\section*{Fermi-level dependence of dopant diffusivity}

\subsection*{Result}

A dopant that migrates by pairing with a point defect $X$ has the diffusivity
\begin{equation}
D = D_0 + D_-\,\frac{n}{n_i} + D_{--}\left(\frac{n}{n_i}\right)^2 + D_+\,\frac{p}{n_i},
\label{eq:main}
\end{equation}
and its flux is
\begin{equation}
\mathbf J = -D\left(\nabla C + s\,C\,\nabla\ln\frac{n}{n_i}\right).
\label{eq:flux}
\end{equation}
Here $C$ is the concentration of substitutional dopant atoms, $s=+1$ for a singly charged donor and $s=-1$ for a singly charged acceptor. The electron and hole concentrations are $n$ and $p$, and $n_i$ is the intrinsic carrier concentration at the process temperature. Each coefficient is the contribution that one charge state of the defect makes to $D$ when $n=n_i$.

\paragraph{Conventions.} The elementary charge $e$ is positive. The index $j$ is the charge of the unpaired defect in units of $e$, so that $D_{j}$ with $j=0,-1,-2,+1$ stands for $D_0$, $D_-$, $D_{--}$, $D_+$. Energies on the electron scale are $E_F$ (Fermi level) and $E_i$ (its position in intrinsic material). The electrostatic potential is $\varphi$, and
\begin{equation}
z=\exp\frac{E_F-E_i}{k_BT}.
\label{eq:z}
\end{equation}

\paragraph{Premises.}
\begin{enumerate}
\item Temperature and Fermi level are uniform; $E_i$ follows the potential, $E_i=\text{const}-e\varphi$.
\item Electrons and holes are nondegenerate.
\item The neutral defect has its equilibrium concentration everywhere. Charge exchange and pairing are in local equilibrium.
\item Defects, dopants and pairs are dilute. Defect levels relative to $E_i$, pairing constants and pair diffusivities do not depend on doping.
\item The defect takes the charges $+1$, $0$, $-1$ and $-2$. The dopant moves as a pair, and pairs are few compared with substitutional dopant atoms.
\end{enumerate}

\subsection*{Problem 1. Charge states of the defect}

Show that the concentration of the defect in charge state $j$ is
\begin{equation}
C_j = C_j^{\,i}\,z^{-j},\qquad z=\frac{n}{n_i}=\frac{n_i}{p},
\label{eq:defect}
\end{equation}
where $C_j^{\,i}$ is its value in intrinsic material.

\paragraph{Solution.} To form a defect of charge $j$, the crystal passes $j$ electrons to the electron reservoir at $E_F$; a negative $j$ means that electrons are taken from it. The free energy of formation is therefore $G_j+jE_F$. A charge $je$ in the potential $\varphi$ has the additional energy $je\varphi$. By premise 1 this is contained in $G_j=G_j^{\,i}-jE_i$, with $G_j^{\,i}$ independent of position. For dilute defects on $N$ sites per volume, with $g_j$ internal states of equal energy,
\begin{equation}
C_j=N g_j\exp\left[-\frac{G_j^{\,i}+j(E_F-E_i)}{k_BT}\right]
= N g_j\,e^{-G_j^{\,i}/k_BT}\,z^{-j}.
\end{equation}
In intrinsic material $E_F=E_i$ and $z=1$, so the factor before $z^{-j}$ is $C_j^{\,i}$.

For nondegenerate carriers $n\propto\exp(E_F/k_BT)$ and $p\propto\exp(-E_F/k_BT)$ at fixed band edges. Both equal $n_i$ at $E_F=E_i$. Hence $n=n_iz$, $p=n_i/z$ and $np=n_i^2$, which completes Eq.~\eqref{eq:defect}. The neutral defect has $j=0$, and its concentration does not depend on the doping.

\subsection*{Problem 2. Dopant--defect pairs}

Show that pairs formed from a dopant atom of charge $s$ and a defect of charge $j$ have the concentration
\begin{equation}
P_j=K_j\,C\,C_j^{\,i}\,z^{-j},
\label{eq:pair}
\end{equation}
with $K_j$ a function of temperature alone, and that their charge is $s+j$.

\paragraph{Solution.} The pairing reaction is
\begin{equation}
A^{s}+X^{j}\rightleftharpoons (AX)^{s+j}.
\end{equation}
It exchanges no electron with the reservoir, so charge conservation fixes the charge of the pair. The electrochemical potential of a dilute species with concentration $c$ and charge $q$ is
\begin{equation}
\mu=\mu^\circ+k_BT\ln\frac{c}{c^\circ}+q\,e\varphi,
\end{equation}
where $c^\circ$ is a fixed reference concentration. Equilibrium requires that the potentials of $A$ and $X$ add up to that of the pair. The terms in $\varphi$ cancel because $s+j$ stands on both sides. What remains is
\begin{equation}
\frac{P_j}{C\,C_j}=\frac{1}{c^\circ}\exp\frac{\mu_A^\circ+\mu_{X,j}^\circ-\mu_{AX,j}^\circ}{k_BT}\equiv K_j .
\end{equation}
Inserting $C_j$ from Eq.~\eqref{eq:defect} gives Eq.~\eqref{eq:pair}. The exponent of $z$ is set by the charge of the defect before pairing. A donor paired with a singly negative defect is a neutral pair, yet its concentration at fixed $C$ grows in proportion to $n$.

\subsection*{Problem 3. From pair fluxes to the diffusivity}

Let $d_j$ be the diffusivity of the pair formed with $X^j$. Prove Eqs.~\eqref{eq:main} and \eqref{eq:flux}, with
\begin{equation}
D_j=d_j\,K_j\,C_j^{\,i}.
\label{eq:coef}
\end{equation}

\paragraph{Solution.} A pair of charge $(s+j)e$ diffuses and drifts. With the Einstein relation for its mobility, its flux is
\begin{equation}
\mathbf J_j=-d_j\left[\nabla P_j+(s+j)\,P_j\,\frac{e\nabla\varphi}{k_BT}\right].
\end{equation}
Since $E_F$ is uniform and $E_i=\text{const}-e\varphi$, Eq.~\eqref{eq:z} gives $e\nabla\varphi/k_BT=\nabla\ln z$. The neutral defect concentration and the constants $K_j$ and $C_j^{\,i}$ are uniform, so Eq.~\eqref{eq:pair} yields
\begin{equation}
\nabla P_j=P_j\left(\nabla\ln C-j\,\nabla\ln z\right).
\end{equation}
In the sum of both terms the defect charge $j$ cancels:
\begin{equation}
\mathbf J_j=-d_jP_j\left(\nabla\ln C+s\,\nabla\ln z\right)
=-D_j\,z^{-j}\left(\nabla C+s\,C\,\nabla\ln z\right).
\end{equation}
The bracket is the same for every charge state. Adding the four fluxes therefore gives Eq.~\eqref{eq:flux} with
\begin{equation}
D=\sum_j D_j\,z^{-j}=D_0+D_-z+D_{--}z^2+\frac{D_+}{z}.
\label{eq:Dz}
\end{equation}
With $z=n/n_i$ and $1/z=p/n_i$ this is Eq.~\eqref{eq:main}. At $z=1$ it reduces to the intrinsic diffusivity
\begin{equation}
D_i=D_0+D_-+D_{--}+D_+,
\end{equation}
in which each term is the share of one charge state.

If vacancies and self-interstitials both satisfy the premises, their pair fluxes add. Each coefficient in Eq.~\eqref{eq:main} is then the sum of a vacancy part and an interstitial part.

\subsection*{Problem 4. Reading the defect charge from the diffusivity}

(a) Show that $D$ is the coefficient of Fick's law for tagged dopant atoms in uniformly doped material. (b) Show that
\begin{equation}
\frac{d\ln D}{d\ln n}=-\langle j\rangle,\qquad
\frac{d^2\ln D}{d(\ln n)^2}=\langle j^2\rangle-\langle j\rangle^2\ge 0,
\label{eq:slope}
\end{equation}
where the average weights each charge state with its share $f_j=D_jz^{-j}/D$ of the diffusivity.

\paragraph{Solution.} (a) Let tagged and untagged atoms have the same $K_j$ and $d_j$, and let their total concentration be uniform. Then $n$ is uniform and $\nabla\ln z=0$. The derivation in Problem 3 applies to the tagged concentration $C^*$ by itself and gives
\begin{equation}
\mathbf J^*=-D(n)\,\nabla C^* .
\end{equation}

(b) Put $\lambda=\ln z$, which differs from $\ln n$ by a constant at fixed temperature. Then $D=\sum_jD_je^{-j\lambda}$, and
\begin{equation}
\frac{1}{D}\frac{dD}{d\lambda}=-\sum_j j f_j=-\langle j\rangle,\qquad
\frac{1}{D}\frac{d^2D}{d\lambda^2}=\langle j^2\rangle .
\end{equation}
The second derivative of $\ln D$ is $D''/D-(D'/D)^2$, which is the variance in Eq.~\eqref{eq:slope}. On a double logarithmic plot of $D$ against $n$, the slope is thus the mean number of excess electrons on the defects that carry the dopant. This slope never decreases as $n$ rises. With the four charge states of premise 5 it lies between $-1$ and $2$.

\subsection*{Problem 5. The donor's own field}

A donor is the sole dopant, and the material is locally neutral. Show that
\begin{equation}
\frac{n}{n_i}=\frac{C}{2n_i}+\sqrt{1+\left(\frac{C}{2n_i}\right)^2},
\label{eq:neutral}
\end{equation}
\begin{equation}
\mathbf J=-hD\,\nabla C=-2D\,\nabla n,\qquad
h=1+\frac{C}{\sqrt{C^2+4n_i^2}}=\frac{2n}{n+p}.
\label{eq:h}
\end{equation}
Find also the steady flux through a layer of thickness $L$ whose faces are held at the donor concentrations $C$ and zero.

\paragraph{Solution.} Neutrality with fully ionized donors, few pairs and negligible charge on unpaired defects reads $n-p=C$. With $p=n_i^2/n$ this is $n^2-Cn-n_i^2=0$, whose positive root is Eq.~\eqref{eq:neutral}. In terms of $z=n/n_i$ the same condition is $C=n_i(z-1/z)$. The two parts of the flux bracket for $s=1$ are
\begin{equation}
dC=n_i\left(1+\frac{1}{z^2}\right)dz,\qquad
C\,d\ln z=n_i\left(1-\frac{1}{z^2}\right)dz .
\end{equation}
Their sum is $2n_i\,dz=2\,dn$, so $\mathbf J=-2D\nabla n$. Dividing the sum by $dC$ gives
\begin{equation}
h=\frac{2}{1+1/z^2}=\frac{2n}{n+p}=1+\frac{n-p}{n+p}.
\end{equation}
Since $(n+p)^2=(n-p)^2+4np=C^2+4n_i^2$, the square-root form in Eq.~\eqref{eq:h} follows. The factor $h$ rises from 1 at $C=0$ towards 2 for $C\gg n_i$. For an acceptor, exchanging $n$ and $p$ in the neutrality condition gives $\mathbf J=-2D\nabla p$ in the same way.

In the steady state the flux through the layer does not depend on depth. Integrating $-2D\,dn/dx$ across it, from $z$ at the doped face to $z=1$ at the other, gives
\begin{equation}
J=\bar D\,\frac{C}{L},\qquad
\bar D=\frac{2n_i}{C}\left[D_0(z-1)+\frac{D_-}{2}(z^2-1)+\frac{D_{--}}{3}(z^3-1)+D_+\ln z\right].
\label{eq:mean}
\end{equation}
Here $\bar D$ is the mean of $hD$ over the concentrations between the two faces.

\subsection*{Problem 6. Antimony in silicon near the solubility limit}

Apply the results to a model of antimony in silicon at 1100~$^\circ$C. Antimony is assumed to be a singly charged donor. The model has the assumed intrinsic concentration $n_i=$ 0.01~nm$^{-3}$ and the assumed solubility limit $C_{\rm sol}=$ 0.05~nm$^{-3}$. The assumed coefficients are $D_0=$ 1, $D_-=$ 2, $D_{--}=$ 0.2 and $D_+=$ 0.1, all in nm$^2$/s. The donor concentration is 0.9 of the solubility limit. Find (a) the carrier ratio and the Fermi level, (b) the diffusivity and its parts, (c) the coefficient $hD$ and the mean $\bar D$, and (d) the change in $D$ if the electrons are treated with Fermi--Dirac statistics.

\paragraph{Solution.} (a) The donor concentration is $C=$ 0.0450~nm$^{-3}$. Equation~\eqref{eq:neutral} gives $n/n_i=$ 4.71 and $p/n_i=$ 0.212. The Fermi level lies $k_BT\ln(n/n_i)=$ 0.183~eV above $E_i$.

(b) The terms of Eq.~\eqref{eq:main} are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Defect charge & Contribution to $D$ (nm$^2$/s) & Share of $D$ (\%)\\
\hline
$0$ & 1.00 & 6.7\\
$-1$ & 9.42 & 63.3\\
$-2$ & 4.44 & 29.8\\
$+1$ & 0.0212 & 0.1\\
\hline
\end{tabular}
\end{center}

The sum is $D=$ 14.9~nm$^2$/s. The intrinsic diffusivity of the model is $D_i=$ 3.30~nm$^2$/s, so doping raises $D$ by the factor 4.51. The singly negative defect carries the largest share. By Eq.~\eqref{eq:slope} the local slope $d\ln D/d\ln n$ is 1.23.

The total diffusivity $D$ is compared with the contributions of the four defect charge states as a function of $z$, which equals $n/n_i$ for nondegenerate carriers; the coefficients are fixed at $D_0=$ 1, $D_-=$ 2, $D_{--}=$ 0.2 and $D_+=$ 0.1, all in nm$^2$/s. As $z$ rises, the largest contribution passes from the positive to the neutral defect at $z=$ 0.10, to the singly negative one at $z=$ 0.50 and to the doubly negative one at $z=$ 10. The vertical line marks the carrier ratio found in (a), where the singly negative defect leads.

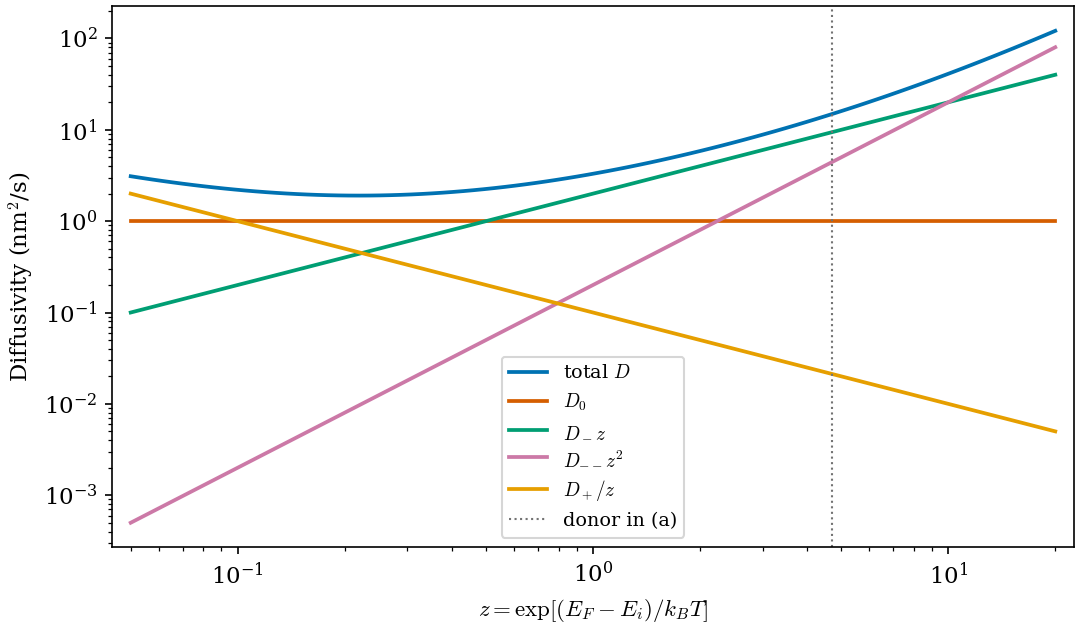

(c) The field factor is $h=$ 1.91, and $hD=$ 28.5~nm$^2$/s is the coefficient that multiplies the donor gradient at this concentration. Equation~\eqref{eq:mean} gives $\bar D=$ 14.2~nm$^2$/s for a layer between this concentration and zero.

(d) Equation~\eqref{eq:Dz} was derived with $z$ from Eq.~\eqref{eq:z} and holds without premise 2; that premise enters when $z$ is replaced by $n/n_i$. For a parabolic conduction band with an assumed effective density of states $N_c=$ 0.3~nm$^{-3}$, the electron concentration is
\begin{equation}
n=N_cF_{1/2}(\eta),\qquad
F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t-\eta}},\qquad
\eta=\ln\frac{z\,n_i}{N_c}.
\end{equation}
Here $n_i$ and $E_i$ are defined by the Boltzmann expressions for both bands, the coefficients $D_j$ belong to $z=1$, and the holes stay nondegenerate with $p=n_i/z$. Neutrality becomes
\begin{equation}
N_cF_{1/2}\left(\ln\frac{z\,n_i}{N_c}\right)-\frac{n_i}{z}=C .
\end{equation}
Its root is $z=$ 4.97, compared with 4.71 from Eq.~\eqref{eq:neutral}. The root is larger because $F_{1/2}(\eta)<e^{\eta}$: a given electron concentration needs a higher Fermi level. Equation~\eqref{eq:Dz} then gives $D=$ 15.9~nm$^2$/s, which is 6.8\% above the nondegenerate value in this model.